# Solution key: charged impurities in graphene under HfO₂

## Problem

A model graphene sheet lies on a thick oxide. Its conductivity $\sigma$ is read at four carrier densities $n$, first with vacuum above the sheet (state 0), then under a thick HfO₂ layer (state 1). The readings below were made for this exercise and rounded as data are; $g=\sigma h/e^2$.

| $n$ (cm⁻²) | $g$, state 0 | $g$, state 1 |
|---|---|---|
| 1.0 × 10¹² | 41.9 | 132 |
| 2.0 × 10¹² | 86.1 | 258 |
| 3.0 × 10¹² | 127.3 | 395 |
| 4.0 × 10¹² | 171.0 | 521 |

Each $g$ has an independent standard error $s_0=$ 0.8 or $s_1=$ 3. All densities share one calibration, with a standard error of 2%.

Assumed parameters are the Fermi velocity $v=$ 10⁶ m/s, with standard error 3%, and the relative permittivity of the lower oxide $\varepsilon_s=$ 4, with standard error 0.1.

Find the impurity density $n_i$, the relative permittivity $\varepsilon_t$ of the upper layer, and their standard errors.

**Premises.** The carriers have linear dispersion and fourfold degeneracy, at zero temperature. They scatter from randomly placed charges $\pm e$ in the plane of the sheet, treated in the Born approximation with static random-phase screening. The upper layer leaves $n_i$ unchanged. Both dielectrics fill half-spaces. SI units are used.

## (a) Conductivity formula (7 marks)

A charge at the interface of two half-spaces is screened by their mean permittivity $\kappa$, so $\kappa_0=(\varepsilon_s+1)/2$ and $\kappa_1=(\varepsilon_s+\varepsilon_t)/2$. Define

$$r_s=\frac{e^2}{4\pi\varepsilon_0\kappa\hbar v},\qquad x=2r_s .$$

With $k_F=\sqrt{\pi n}$, the density of states at the Fermi energy is $D=2k_F/(\pi\hbar v)$. For $q\le 2k_F$ the static polarisability equals $D$, which gives the screening wavenumber $q_{TF}=e^2D/(2\varepsilon_0\kappa)=4r_sk_F$ and the screened potential

$$U(q)=\frac{2\pi r_s\hbar v}{q+4r_sk_F},\qquad q=2k_F\sin(\theta/2).$$

The golden rule contains the spinor overlap $(1+\cos\theta)/2$ and the transport weight $1-\cos\theta$. Their product is $\tfrac12\sin^2\theta$, hence

$$\frac1\tau=\frac{n_ik_F}{2\pi\hbar^2v}\int_0^{\pi}U^2\sin^2\theta\,d\theta
=\frac{\pi n_iv r_s^2}{2k_F}\int_0^\pi\frac{\sin^2\theta\,d\theta}{[\sin(\theta/2)+x]^2}.$$

Substituting $u=\sin(\theta/2)$ turns the last integral into $8J(x)$, with

$$J(x)=\int_0^1\frac{u^2\sqrt{1-u^2}}{(u+x)^2}\,du .$$

With $G(x)=x^2J(x)$ the rate is $1/\tau=\pi n_ivG/k_F$. The Boltzmann result $\sigma=e^2v^2D\tau/2=(e^2/h)\,2vk_F\tau$ then becomes

$$\boxed{\sigma=\frac{2e^2}{h}\,\frac{n}{n_i}\,\frac{1}{G(2r_s)}}$$

To evaluate $J$, let $A(x)=\int_0^1\sqrt{1-u^2}/(u+x)\,du$. Expanding $u^2=(u+x)^2-2x(u+x)+x^2$ gives $J=\pi/4-d(x^2A)/dx$. Polynomial division gives

$$A=\frac{\pi x}{2}-1-(x^2-1)W,\qquad W=\int_0^1\frac{du}{(u+x)\sqrt{1-u^2}},$$

where

$$W=\frac{\arccos(1/x)}{\sqrt{x^2-1}}\ (x>1),\qquad W=\frac{\operatorname{arcosh}(1/x)}{\sqrt{1-x^2}}\ (x<1),$$

and $W(1)=1$. Differentiation yields

$$G(x)=x^2\left[\frac{\pi}{4}+3x-\frac{3\pi x^2}{2}+x(3x^2-2)W(x)\right].$$

## (b) Slopes and mobilities (3 marks)

Since $G$ does not contain $n$, the model predicts $g=bn$ with $b=2/(n_iG)$. Least squares through the origin gives

$$b=\frac{\sum ng}{\sum n^2},\qquad \delta b=\frac{s}{\sqrt{\sum n^2}} .$$

| State | $b$ (cm²) | $\delta b/b$ (%) | $\mu=eb/h$ (cm² V⁻¹ s⁻¹) |
|---|---|---|---|
| 0 | 4.27 × 10⁻¹¹ | 0.34 | 1.03 × 10⁴ |
| 1 | 1.31 × 10⁻¹⁰ | 0.42 | 3.16 × 10⁴ |

The sums of squared residuals, divided by $s^2$, are 2.78 and 2.71. Both lie below 3, the expected value for four readings and one fitted constant, so the readings are compatible with a density-independent mobility.

## (c) Inversion (5 marks)

**Impurity density.** In state 0, $\kappa_0=$ 2.5, so $x_0=$ 1.75 and $G(x_0)=$ 0.104. Then

$$n_i=\frac{2}{G(x_0)\,b_0},$$

which is 4.50 × 10¹¹ cm⁻².

**Permittivity.** Because $n_i$ is common to both states,

$$G(x_1)=G(x_0)\,\frac{b_0}{b_1},$$

which is 0.0340. Writing

$$G(x)=\int_0^1u^2\sqrt{1-u^2}\left(\frac{x}{u+x}\right)^2du$$

shows that $G$ increases with $x$, so the solution is unique. The required value is below $G(1)=4-5\pi/4$, so $x_1<1$ and the second form of $W$ applies. The root is $x_1=$ 0.438. With $v$ fixed, $x\propto1/\kappa$, therefore

$$\kappa_1=\kappa_0\frac{x_0}{x_1},\qquad \varepsilon_t=2\kappa_1-\varepsilon_s .$$

This gives $\kappa_1=$ 9.99 and $\varepsilon_t=$ 16.0.

$\varepsilon_t$ is varied in the plot of the model's slope ratio $b_1/b_0=G(x_0)/G(x_1)$, with $\varepsilon_s=$ 4 and $v=$ 10⁶ m/s held fixed. The ratio rises steadily from 1, its value for vacuum above the sheet, and meets the ratio 3.06 from the readings only at $\varepsilon_t=$ 16.0.

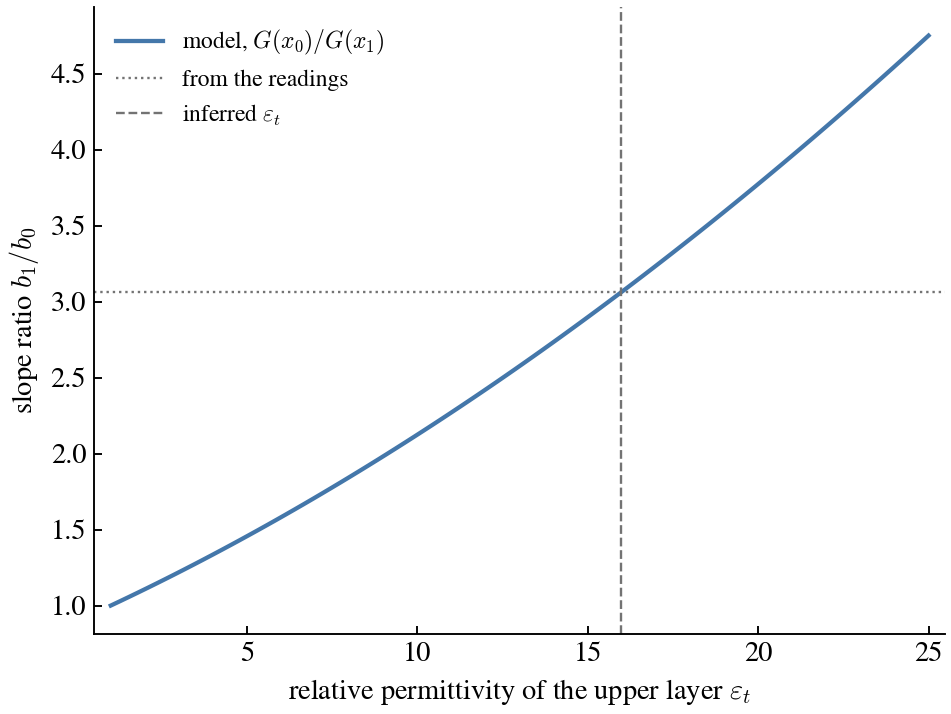

## (d) Errors (5 marks)

Define $p=d\ln G/d\ln x$. Differentiating the integral for $G$ gives

$$p(x)=\frac{2}{J(x)}\int_0^1\frac{u^3\sqrt{1-u^2}}{(u+x)^3}\,du,\qquad 0<p<2 .$$

Here $p_0=$ 0.527 and $p_1=$ 1.10.

**Impurity density.** Let the true densities be $(1+\eta)$ times the listed ones. To first order both slopes change by the relative amount $-\eta$. With $\delta\ln x_0=-\delta\ln v-\delta\varepsilon_s/(\varepsilon_s+1)$,

$$\delta\ln n_i=-\frac{\delta b_0}{b_0}+\eta+p_0\left(\frac{\delta v}{v}+\frac{\delta\varepsilon_s}{\varepsilon_s+1}\right),$$

where $\delta b_0$ denotes the reading error alone.

**Permittivity.** The calibration factor cancels in $b_0/b_1$. Varying $\ln G(x_1)=\ln G(x_0)+\ln b_0-\ln b_1$ and using $\kappa_1\propto1/(vx_1)$ gives

$$\delta\varepsilon_t=\frac{2\kappa_1}{p_1}\left(\frac{\delta b_1}{b_1}-\frac{\delta b_0}{b_0}\right)-2\kappa_1\left(1-\frac{p_0}{p_1}\right)\frac{\delta v}{v}+\left(\frac{\kappa_1p_0}{\kappa_0p_1}-1\right)\delta\varepsilon_s .$$

The four sources are taken as independent, so their contributions add in quadrature.

| Source | Error of $n_i$ (%) | Error of $\varepsilon_t$ |
|---|---|---|
| readings of $g$ | 0.34 | 0.098 |
| density calibration | 2.0 | 0 |
| $v$ | 1.6 | 0.31 |
| $\varepsilon_s$ | 1.1 | 0.091 |
| total | 2.8 | 0.34 |

**Answer.** $n_i=$ 4.50 × 10¹¹ cm⁻² with standard error 1.3 × 10¹⁰ cm⁻², and $\varepsilon_t=$ 16.0 with standard error 0.3. The density calibration contributes most to the error of $n_i$, and the Fermi velocity most to that of $\varepsilon_t$. Both results belong to the model with its assumed $v$ and $\varepsilon_s$.